# Critical-thickness budget of a SiGe/Si sheet stack: response to design changes

## Premises

- The stack is planar, coherent and laterally unbounded. It lies on a semi-infinite, unstrained Si (001) substrate. Depth $z$ runs down from the free surface.
- Counted from the substrate up there are $N$ periods, each a sacrificial SiGe layer of thickness $a$ followed by a Si sheet of thickness $s$. The period is $p=a+s$ and the SiGe share is $\eta=a/p$.
- A Si cap of thickness $t$ may lie on top; $t=0$ unless a cap is named. The base of the lowest SiGe layer is at depth $H=Np+t$.
- Elasticity is linear and isotropic, with one shear modulus $\mu$ and one Poisson ratio $\nu$ throughout.
- The misfit $\varepsilon(z)$ is the relative excess of a layer's free lattice constant over that of the substrate, so positive misfit means compression. It is linear in the Ge fraction $x$: $\varepsilon=f=f_0x$ in SiGe and $\varepsilon=0$ in Si.
- The relaxation mechanism is glide of one existing threading dislocation. The threading arm keeps its shape and leaves behind one straight misfit segment at depth $z$.
- The Burgers vector has length $b$. It makes the angle $\theta$ with the misfit segment, and the angle $\lambda$ with the in-plane direction normal to that segment. Its sign is the one that relieves strain.
- The elastic field of the segment is cut off at the outer radius $z$ and at the inner radius $b/e$, which stands for the core. We take $z\ge b$ and $a,s>b$.
- **Stable** means that there is no depth at which lengthening the segment lowers the energy.

## Force balance

**Driving force.** The surface is free, so the normal stress vanishes. Hooke's law gives the biaxial stress

$$\sigma(z)=-M\varepsilon(z),\qquad M=\frac{2\mu(1+\nu)}{1-\nu}.$$

Let the glide plane be tilted by $\psi$ from the surface. The Peach–Koehler glide force per unit length of the arm is $M\varepsilon\,b\cos\lambda\,\sin\psi$. A slice $dz$ spans the distance $dz/\sin\psi$ in the glide plane, so the tilt cancels. Summing the slices gives the work gained per unit length of new segment:

$$F(z)=Mb\cos\lambda\,|S(z)|,\qquad S(z)=\int_0^z\varepsilon(z')\,dz'. \tag{1}$$

Call $S$ the *load*. It is a length.

**Line energy.** The screw component $b\cos\theta$ and the edge component $b\sin\theta$ contribute separately. Between the two cut-offs they store, per unit length,

$$E(z)=\frac{\mu b^2}{4\pi}\left(\cos^2\theta+\frac{\sin^2\theta}{1-\nu}\right)\int_{b/e}^{z}\frac{dr}{r}=\frac{\mu b^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)}\,\Lambda(z), \tag{2}$$

where $\Lambda(z)=\ln(z/b)+1$.

**Ratio.** Divide (1) by (2). The shear modulus cancels:

$$\rho(z)=\frac{F}{E}=\frac{|S(z)|}{K\Lambda(z)},\qquad K=\frac{b\,(1-\nu\cos^2\theta)}{8\pi(1+\nu)\cos\lambda}. \tag{3}$$

Call $K\Lambda$ the *budget*, and the largest value of $\rho(z)$ the *load ratio* $R$. The stack is stable if $R\le1$.

## Which depth decides

1. Inside one layer $S$ is linear in $z$, so $|S|$ is convex, while $\Lambda$ is concave. Let $\rho_m$ be the larger of the values of $\rho$ at the two ends of the layer. Then $|S|-\rho_mK\Lambda$ is convex and not positive at either end, so it is not positive in between. Hence $\rho\le\rho_m$ in that layer.
2. In the top layer $\rho$ is proportional to $|\varepsilon|\,z/\Lambda(z)$, which does not fall with depth for $z\ge b$. In the substrate $S$ is constant and $\rho$ does not rise. With step 1, the maximum lies at an interface.
3. Across a Si sheet the load stays constant and the budget grows. The candidates are therefore the bases of the SiGe layers. The $n$-th from the top lies at $z_n=t+np$ and carries $S=naf$.
4. Treat $n$ as continuous. Since $z_n\ge np$ and $\Lambda>1$,

$$\frac{d\ln\rho(z_n)}{dn}=\frac1n-\frac{p}{z_n\Lambda(z_n)}>0. \tag{4}$$

The deepest interface decides. With the total load $L=Naf$,

$$R=\frac{L}{K\Lambda(H)}, \tag{5}$$

and the stack is stable if

$$\boxed{\,Naf\le\frac{b\,(1-\nu\cos^2\theta)}{8\pi(1+\nu)\cos\lambda}\left[\ln\frac Hb+1\right]} \tag{6}$$

A uniform film of thickness $H$ and misfit $\bar f=L/H$ has the same load and the same budget at its base. The superlattice thus has the stability limit of **one mean-strain film**. Without a cap, $H=N(a+s)$ and $\bar f=fa/(a+s)$.

## Question

The reference stack has $N$ = 8 periods, $x$ = 0.2, $a$ = 10 nm and $s$ = 5 nm. Its assumed model parameters are $f_0$ = 0.04, $b$ = 0.4 nm and $\nu$ = 0.3; all numbers below belong to this model. Take the Burgers vector along $[101]$ and the segment along $[110]$, so that $\cos\theta=\cos\lambda=1/2$.

Find $R$. Then predict the sign and size of its response to each change, first by reasoning and then by calculation. Each change starts from the reference stack.

1. The Ge fraction is halved.
2. The SiGe layers are made half as thick.
3. The number of periods is halved.
4. The Si sheets are made twice as thick.
5. A Si cap as thick as the whole stack is added.
6. The number of periods is doubled, and $a$ and $s$ are halved.
7. The Ge fraction is doubled, and $a$ is halved.
8. The substrate is replaced by relaxed SiGe with the stack's mean Ge fraction $\eta x$.

Which of these changes makes the stack stable? How far must one parameter move to reach $R=1$?

## Reference stack

| Quantity | Value |
|---|---|
| Layer misfit $f$ | 0.800 percent |
| Mean misfit $\bar f$ | 0.533 percent |
| Thickness $H$ | 120 nm |
| $K$ | 0.0226 nm |
| $\Lambda_0=\Lambda(H)$ | 6.70 |
| Load $L$ | 0.640 nm |
| Budget $K\Lambda_0$ | 0.152 nm |

The load ratio is $R_0$ = 4.22, so the reference stack is not stable. A single period on the same substrate has $R$ = 0.764 and is stable. The difference arises because the loads of the periods add, while the budget grows logarithmically.

## Answer by reasoning

Ask two things of each change: what happens to the load, and what happens to the depth? The load enters $R$ in proportion. Doubling the depth raises the budget by the fraction $\ln2/\Lambda_0$, which is 10 percent.

For sizes, define the response exponents $e_q=\partial\ln R/\partial\ln q$. Differentiating (5) at $t=0$ gives

$$e_x=1,\qquad e_a=1-\frac{\eta}{\Lambda_0},\qquad e_N=1-\frac1{\Lambda_0},\qquad e_s=-\frac{1-\eta}{\Lambda_0}. \tag{7}$$

Here $e_a$ = 0.901, $e_N$ = 0.851 and $e_s$ = −0.0497. A change of depth at fixed load has the exponent $-1/\Lambda_0$ = −0.149. Multiplying $q$ by $k$ is then estimated to multiply $R$ by $k^{e_q}$. Primes mark the changed stack.

1. **Half the Ge.** The load halves and the depth stays. $R$ halves.
2. **Half the SiGe thickness.** The load halves, but the stack also becomes thinner and loses some budget. $R$ falls by somewhat less than half; the estimated factor is $2^{-e_a}$.
3. **Half the periods.** The load halves again. Si is now removed as well, so more budget is lost than in change 2. The estimated factor is $2^{-e_N}$, and the expected order is $R_1<R_2<R_3<R_0$.
4. **Thicker sheets.** The mean misfit falls by the factor $1/(2-\eta)$, but $H$ rises by the factor $2-\eta$. Their product, the load, stays. $R$ falls by a few percent through the logarithm; the estimated factor is $2^{e_s}$.
5. **Cap.** The load stays and the depth doubles. Since $2>2-\eta$, the cap lowers $R$ more than change 4 does. The estimated factor is $2^{-1/\Lambda_0}$.
6. **Finer layering.** Neither the load nor the depth changes, so $R$ stays. In (7) this appears as the identity $e_N=e_a+e_s$.
7. **Richer, thinner SiGe.** The product $ax$ is fixed, so the load stays, but the depth shrinks. $R$ rises by a few percent; the estimated factor is $2^{1-e_a}$.
8. **Matched substrate.** The mean misfit vanishes, and with it the force at the base. The Si sheets are now in tension, and the top sheet carries a load of magnitude $s\bar f$, the fraction $s/H$ of $L$. The budget at its base is about half the reference budget. Expect a factor near $2s/H$ = 0.083.

## Answer by calculation

### Changes 1 to 7

These changes leave the Si unstrained, so (5) holds before and after. Taking the quotient,

$$\frac{R'}{R_0}=\frac{L'}{L}\;\frac{\Lambda_0}{\Lambda_0+\ln(H'/H)}. \tag{8}$$

| Change | $L'/L$ | $H'/H$ | Estimated $R'/R_0$ | $R'/R_0$ from (8) | $R'$ |
|---|---|---|---|---|---|
| 1. $x/2$ | 1/2 | 1 | 1/2 | 1/2 | 2.11 |
| 2. $a/2$ | 1/2 | $1-\eta/2$ | 0.536 | 0.532 | 2.24 |
| 3. $N/2$ | 1/2 | 1/2 | 0.554 | 0.558 | 2.35 |
| 4. $2s$ | 1 | $2-\eta$ | 0.966 | 0.959 | 4.04 |
| 5. cap | 1 | 2 | 0.902 | 0.906 | 3.82 |
| 6. $2N$, $a/2$, $s/2$ | 1 | 1 | 1 | 1 | 4.22 |
| 7. $2x$, $a/2$ | 1 | $1-\eta/2$ | 1.07 | 1.06 | 4.49 |

The signs and the order are as predicted, and each estimate lies within 1 percent of (8). None of these seven changes makes the stack stable.

Change 4 separates mean misfit from load: $\bar f$ falls by 25 percent, while $R$ falls by 4.1 percent.

The factors in (8) contain neither $f_0$, $\nu$ nor the two angles. Of the assumed parameters, $b$ remains, and it enters through $\Lambda_0$.

### Change 8

On a relaxed substrate of Ge fraction $x_b$, with $0\le x_b\le\eta x$, the misfit is $f_0(x-x_b)$ in the SiGe layers and $-f_0x_b$ in the sheets. Step 3 above used unstrained Si, so the deciding depth must be found again. Steps 1 and 2 still hold, and the interfaces remain the candidates.

Each period adds the load $d=p(\bar f-f_0x_b)\ge0$, where $\bar f$ keeps its reference value.

- At the base of the $n$-th SiGe layer, $S=nd$. By (4), the deepest of these interfaces has the largest $\rho$.
- At the base of the $n$-th sheet, $S=(n-1)d-sf_0x_b$. If this is positive, it is no larger than the load at the interface above, and the budget is larger. Such an interface does not decide.
- If it is negative, its magnitude is at most $sf_0x_b$ and its depth is at least $s$. Of these interfaces the base of the top sheet has the largest $\rho$.

Two candidates remain:

$$R=\max\left[\frac{H(\bar f-f_0x_b)}{K\Lambda(H)},\ \frac{sf_0x_b}{K\Lambda(s)}\right]. \tag{9}$$

At $x_b=\eta x$ = 0.133 the first entry, which is the mean-film term, vanishes. The second gives

$$\frac{R'}{R_0}=\frac sH\,\frac{\Lambda(H)}{\Lambda(s)}. \tag{10}$$

The factor is 0.0792, so $R'$ = 0.334. **Change 8 makes the stack stable.** The deciding interface has moved from the base of the stack to the base of the top sheet, and $R'$ no longer depends on $N$.

### Reaching $R=1$ with one parameter

By (7), $R$ is monotonic in each of $x$, $a$, $N$ and $s$, so each has a single threshold.

The curves for $x$, $a$ and $N$, which change the load, rise together and cross the stability limit, while the curve for $s$, which changes only the depth, is almost flat and stays above it over the range shown. Each gives $R$ from (5) on logarithmic axes when that one parameter is multiplied by $k$, with the others at their reference values and $N$ treated as continuous. All four meet at the reference stack, $k=1$ and $R_0$ = 4.22, where their slopes are the exponents (7).

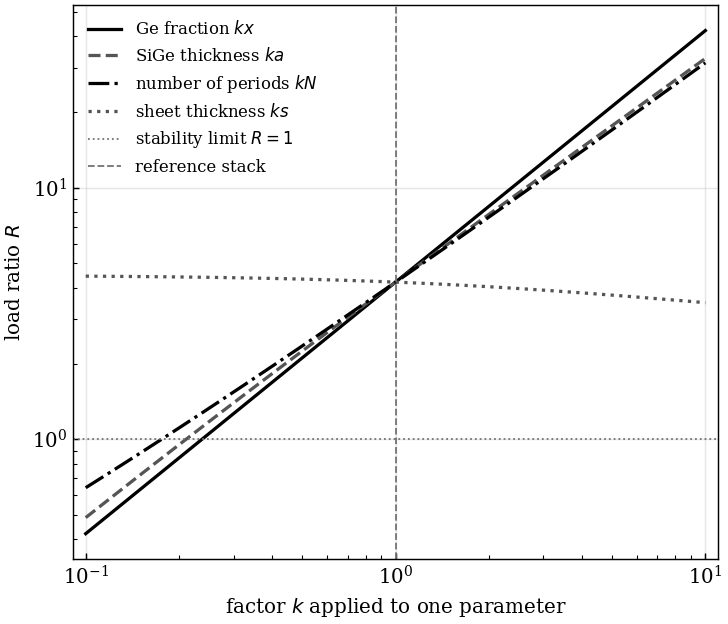

- **Ge fraction.** $R$ is proportional to $x$, so stability needs $x\le x_c$, where $x_c$ is the reference fraction divided by $R_0$: $x_c$ = 0.0474.
- **SiGe thickness.** The root of $Naf=K\Lambda\big(N(a+s)\big)$ is $a_c$ = 2.11 nm. It lies below the proportional estimate $a/R_0$ = 2.37 nm because thinning the layers also lowers the budget.
- **Number of periods.** The same equation, solved for $N$, gives $N_c$ = 1.41. One period is stable; two have $R$ = 1.33 and are not.
- **Added Si.** At fixed load, (6) requires $H\ge b\exp(L/K-1)$, which is 280 m. The required depth is exponential in the load, whether the Si is added to the sheets or as a cap.
- **Substrate.** For $x_b\le\eta x$ the second entry of (9) is at most 0.334, so the first sets the threshold. The stack is stable from $x_b=\eta x\,(1-1/R_0)$ = 0.102 up to the matched value 0.133.